\section*{Peak temperature and reset voltage of a metallic filament}

A voltage $V$ across a metallic filament heats it. With both ends held at $T_0$ and no heat lost through the side, the peak temperature follows from $V$, $T_0$ and the Lorenz number $L$, without the length, area or shape of the filament. The problems below derive this, turn it into a reset voltage and a reset current, and apply both to a model of a Hf-rich filament in HfO$_2$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The filament is a connected region with two end faces and a side surface. One end face has potential $\phi=0$, the other $\phi=V>0$. Both are at temperature $T_0$.
\item The state is steady. The current density is $\mathbf j=-\sigma\nabla\phi$ and the heat flux is $\mathbf q=-\kappa\nabla T$. Thermoelectric terms are set to zero.
\item The conductivity $\sigma>0$ may depend on position and on temperature. All fields are smooth enough for the divergence theorem.
\item Neither charge nor heat crosses the side surface, so $\mathbf n\cdot\nabla\phi=\mathbf n\cdot\nabla T=0$ there, with $\mathbf n$ the outward normal.
\item The Wiedemann--Franz law $\kappa=L\sigma T$ holds with a constant $L$.
\item Reset means that the hottest point reaches a critical temperature $T_c>T_0$ for the first time while $V$ is raised slowly through steady states.
\end{itemize}

\subsection*{Problem 1: One equation from two balances}

Write down the balances of charge and heat. Show that the combination
\begin{equation}
w=LT^2+\phi^2-V\phi
\label{eq:w}
\end{equation}
obeys $\nabla\cdot(\sigma\nabla w)=0$.

\textbf{Solution.} Charge conservation requires $\nabla\cdot\mathbf j=0$. In the steady state the divergence of the heat flux equals the Joule heat per volume, $\sigma|\nabla\phi|^2$. Hence
\begin{equation}
\nabla\cdot(\sigma\nabla\phi)=0,\qquad
\nabla\cdot(\kappa\nabla T)=-\sigma|\nabla\phi|^2 .
\label{eq:balances}
\end{equation}
The Wiedemann--Franz law gives $\kappa\nabla T=L\sigma T\nabla T=\tfrac12\sigma\nabla(LT^2)$, so the heat balance becomes
\begin{equation}
\nabla\cdot\bigl[\sigma\nabla(LT^2)\bigr]=-2\sigma|\nabla\phi|^2 .
\label{eq:heat}
\end{equation}
The product rule and charge conservation give
\begin{equation}
\nabla\cdot\bigl[\sigma\nabla(\phi^2)\bigr]
=2\phi\,\nabla\cdot(\sigma\nabla\phi)+2\sigma|\nabla\phi|^2
=2\sigma|\nabla\phi|^2 .
\label{eq:phi2}
\end{equation}
The sum of \eqref{eq:heat} and \eqref{eq:phi2} is zero. The remaining term $-V\phi$ adds $-V\nabla\cdot(\sigma\nabla\phi)=0$. Therefore $\nabla\cdot(\sigma\nabla w)=0$.

\subsection*{Problem 2: Temperature as a function of potential}

Use the boundary conditions to show that $w$ is constant in the filament, and find $T$ at a point where the potential is $\phi$.

\textbf{Solution.} At the end with $\phi=0$, equation \eqref{eq:w} gives $w=LT_0^2$. At the end with $\phi=V$ the terms $\phi^2-V\phi$ cancel, and again $w=LT_0^2$. On the side surface
\begin{equation}
\mathbf n\cdot\nabla w=2LT\,\mathbf n\cdot\nabla T+(2\phi-V)\,\mathbf n\cdot\nabla\phi=0 .
\end{equation}
Set $d=w-LT_0^2$. Then $\nabla\cdot(\sigma\nabla d)=0$, and the divergence theorem applied to $d\,\sigma\nabla d$ gives
\begin{equation}
\int\sigma|\nabla d|^2\,d^3r=\oint d\,\sigma\,\mathbf n\cdot\nabla d\;dA=0 .
\label{eq:energy}
\end{equation}
The surface integral vanishes because $d=0$ on the end faces and $\mathbf n\cdot\nabla d=0$ on the side. Since $\sigma>0$, the gradient of $d$ vanishes everywhere in the filament. The region is connected, so $d$ keeps its end value, zero. Solving $w=LT_0^2$ for the temperature gives
\begin{equation}
T^2=T_0^2+\frac{\phi\,(V-\phi)}{L} .
\label{eq:Tphi}
\end{equation}
The shape and the conductivity determine where a given potential lies. They do not change the temperature that belongs to it.

\subsection*{Problem 3: Peak temperature and reset voltage}

Find the highest temperature in the filament and the voltage at which it equals $T_c$.

\textbf{Solution.} Completing the square gives
\begin{equation}
\phi(V-\phi)=\frac{V^2}{4}-\Bigl(\phi-\frac V2\Bigr)^2\le\frac{V^2}{4} .
\end{equation}
The potential is continuous and runs from $0$ to $V$, so it takes the value $V/2$ inside the filament. The bound is reached there, and
\begin{equation}
T_{\max}^2=T_0^2+\frac{V^2}{4L} .
\label{eq:Tmax}
\end{equation}
$T_{\max}$ rises with $V$, so $T_c$ is reached for the first time at
\begin{equation}
V_{\rm reset}=2\sqrt{L\,(T_c^2-T_0^2)} .
\label{eq:Vreset}
\end{equation}
Filaments with the same $L$, $T_c$ and $T_0$ therefore share one reset voltage, whatever their area. This $V_{\rm reset}$ is the voltage between the end faces of the filament; a voltage drop elsewhere in the circuit comes on top.

\subsection*{Problem 4: Reset current}

Let the composition be uniform, so that $\sigma$ depends on temperature alone. Find the current at reset for (a) constant $\sigma$ and (b) a resistivity proportional to $T$. Let $R_0$ be the resistance of the filament when it is at $T_0$ throughout.

\textbf{Solution.} By \eqref{eq:Tphi}, $T$ is a function of $\phi$, and so is $\sigma$. Define
\begin{equation}
\psi(\phi)=\int_0^{\phi}\sigma\bigl(T(\phi')\bigr)\,d\phi' ,\qquad \nabla\psi=\sigma\nabla\phi .
\label{eq:psi}
\end{equation}
Charge conservation then reads $\nabla^2\psi=0$. Let $u$ be the solution of $\nabla^2u=0$ with $u=0$ and $u=1$ on the end faces at $\phi=0$ and $\phi=V$, and with $\mathbf n\cdot\nabla u=0$ on the side. The argument of \eqref{eq:energy} shows that this solution is unique, so $\psi=\psi(V)\,u$. The current entering at the face $\phi=V$ is
\begin{equation}
I=S\int_0^V\sigma\bigl(T(\phi)\bigr)\,d\phi,\qquad
S=\int_{\phi=V}\mathbf n\cdot\nabla u\;dA .
\label{eq:I}
\end{equation}
The factor $S$ contains the geometry. For a cylinder of area $A$ and length $\ell$, $u$ is linear along the axis and $S=A/\ell$. With $\sigma_0=\sigma(T_0)$, the cold resistance is $R_0=1/(\sigma_0S)$.

(a) For constant $\sigma$ the integral is $\sigma_0V$, and
\begin{equation}
I_{\rm reset}=\frac{V_{\rm reset}}{R_0} .
\label{eq:Ia}
\end{equation}

(b) For $\sigma=\sigma_0T_0/T$, equations \eqref{eq:Tphi} and \eqref{eq:I} give at reset
\begin{equation}
I_{\rm reset}=\frac{T_0}{R_0}\int_0^{V_{\rm reset}}
\frac{d\phi}{\sqrt{T_c^2-(\phi-V_{\rm reset}/2)^2/L}} .
\end{equation}
Substitute $\phi-V_{\rm reset}/2=\sqrt L\,T_c\sin\theta$. The integrand becomes $\sqrt L\,d\theta$, with limits $\pm\theta_c$. From \eqref{eq:Vreset}, $\sin\theta_c=\sqrt{1-T_0^2/T_c^2}$, so $\cos\theta_c=T_0/T_c$ and
\begin{equation}
I_{\rm reset}=\frac{2\sqrt L\,T_0}{R_0}\,\theta_c,\qquad
\theta_c=\arccos\frac{T_0}{T_c} .
\label{eq:Ib}
\end{equation}
The resistance of the hot filament at reset is
\begin{equation}
R_{\rm hot}=\frac{V_{\rm reset}}{I_{\rm reset}}=R_0\,\frac{\tan\theta_c}{\theta_c} .
\label{eq:Rhot}
\end{equation}
Since $\tan\theta>\theta$ for $0<\theta<\pi/2$, $R_{\rm hot}$ exceeds $R_0$. The relation $I_{\rm reset}=V_{\rm reset}/R$ thus needs the resistance at the reset point. In case (a) this equals the cold resistance; in case (b) it does not.

\subsection*{Problem 5: Where the filament reaches $T_c$}

A filament of uniform composition is a piece of a circular cone, cut by two spherical caps at distances $r_1<r_2$ from the apex. The caps are the end faces. Locate the hottest surface.

\textbf{Solution.} Equation \eqref{eq:Tphi} gives equal temperatures at $\phi$ and $V-\phi$. Hence $\sigma$ is symmetric about $V/2$, and $\psi(V/2)=\psi(V)/2$. The hottest surface, $\phi=V/2$, is therefore the surface $u=1/2$ for every function $\sigma(T)$.

Let the narrow cap be the face $\phi=0$. The function
\begin{equation}
u(r)=\frac{1/r_1-1/r}{1/r_1-1/r_2}
\end{equation}
solves Laplace's equation and has the required end values. Its gradient is radial and so has no component normal to the conical side. Setting $u=1/2$ gives
\begin{equation}
r_*=\frac{2r_1r_2}{r_1+r_2},\qquad
\frac{r_*-r_1}{r_2-r_1}=\frac{r_1}{r_1+r_2}<\frac12 .
\label{eq:hotspot}
\end{equation}
The hottest surface lies closer to the narrow end. The taper moves the place of reset and leaves the reset voltage unchanged.

\subsection*{Problem 6: Hf-rich filament in HfO$_2$}

Treat a Hf-rich filament in HfO$_2$ as a model metal that meets the premises above; the oxide around it takes up no heat. The ends are at 300~K. The filament is a cylinder of length 5~nm with a radius of 1, 2 or 4~nm. Assumed parameters are a critical temperature of 800~K and a resistivity of 2000~$\Omega\,$nm at 300~K. Assume also the Sommerfeld value of the Lorenz number,
\begin{equation}
L=\frac{\pi^2}{3}\Bigl(\frac{k_B}{e}\Bigr)^2 ,
\label{eq:L0}
\end{equation}
which holds to leading order in $k_BT/E_F$ for a degenerate electron gas with elastic scattering, when electrons carry all the heat.

(a) Find the reset voltage. (b) Find the reset currents for both resistivity laws of Problem 4. (c) A series resistor of 200~$\Omega$ is added. Find the applied voltage at reset for constant resistivity. (d) Find the reset voltage when the ends are at 400~K. (e) Replace the cylinder by a cone of Problem 5 with $r_2=3r_1$ and $r_2-r_1=$ 5~nm, and locate the place of reset.

\textbf{Solution.} (a) Equation \eqref{eq:L0} gives $\sqrt L=$ 0.156~mV/K. With \eqref{eq:Vreset} the reset voltage is
\begin{equation}
V_{\rm reset}=\frac{2\pi}{\sqrt3}\,\frac{k_B}{e}\sqrt{T_c^2-T_0^2} ,
\end{equation}
which is 0.232~V for all three radii.

(b) A cylinder of radius $a$ and resistivity $\rho_0$ at $T_0$ has $R_0=\rho_0\ell/(\pi a^2)$. Equations \eqref{eq:Ia} and \eqref{eq:Ib} give the currents in the table. For resistivity proportional to $T$, equation \eqref{eq:Rhot} gives $R_{\rm hot}/R_0=$ 2.08, the same for each radius.

(c) For constant resistivity the applied voltage at reset is
\begin{equation}
V_{\rm app}=V_{\rm reset}+R_sI_{\rm reset}=V_{\rm reset}\Bigl(1+\frac{R_s}{R_0}\Bigr) ,
\end{equation}
where $R_s$ is the series resistance. The radius enters again through $R_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$a$ (nm) & $R_0$ ($\Omega$) & $V_{\rm reset}$ (V) & $I_{\rm reset}$ (mA), & $I_{\rm reset}$ (mA), & $V_{\rm app}$ (V),\\
 & & & $\rho$ constant & $\rho\propto T$ & $\rho$ constant\\
\hline
1 & 3180 & 0.232 & 0.0728 & 0.0350 & 0.246\\
2 & 796 & 0.232 & 0.291 & 0.140 & 0.290\\
4 & 199 & 0.232 & 1.17 & 0.559 & 0.465\\
\hline
\end{tabular}
\end{center}

(d) With the ends at 400~K, equation \eqref{eq:Vreset} gives 0.217~V. The hotter ends lower the reset voltage because less Joule heating is needed to reach the same $T_c$.

(e) By \eqref{eq:hotspot} the hottest surface lies at one quarter of the length, measured along the axis from the narrow cap, which is 1.25~nm. The reset voltage of this cone is the value found in (a).

Replacing the cylinder by the cone in (e) changes the temperature profile along the axis, plotted here at $V_{\rm reset}=$ 0.232 V for constant resistivity, a length of 5 nm and ends at 300 K. Both profiles just reach $T_c$, the cylinder's at mid-length and the cone's closer to the narrow cap.

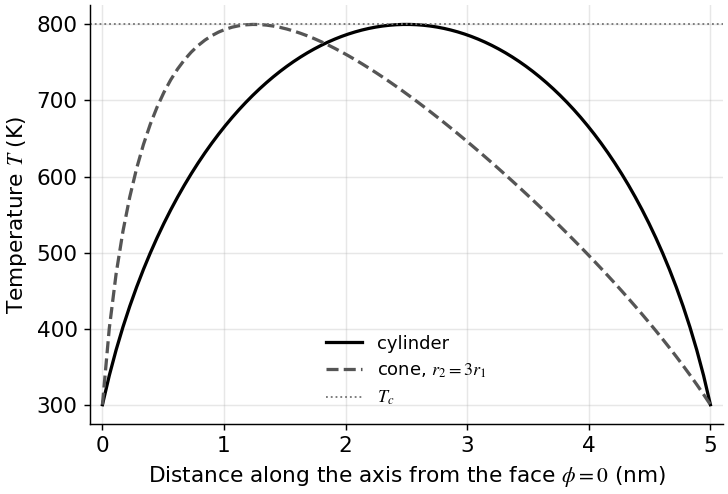

These values belong to the model with its assumed $T_c$, $L$ and resistivity. Within it, a change of radius alters the reset current and leaves the voltage across the filament at reset unchanged.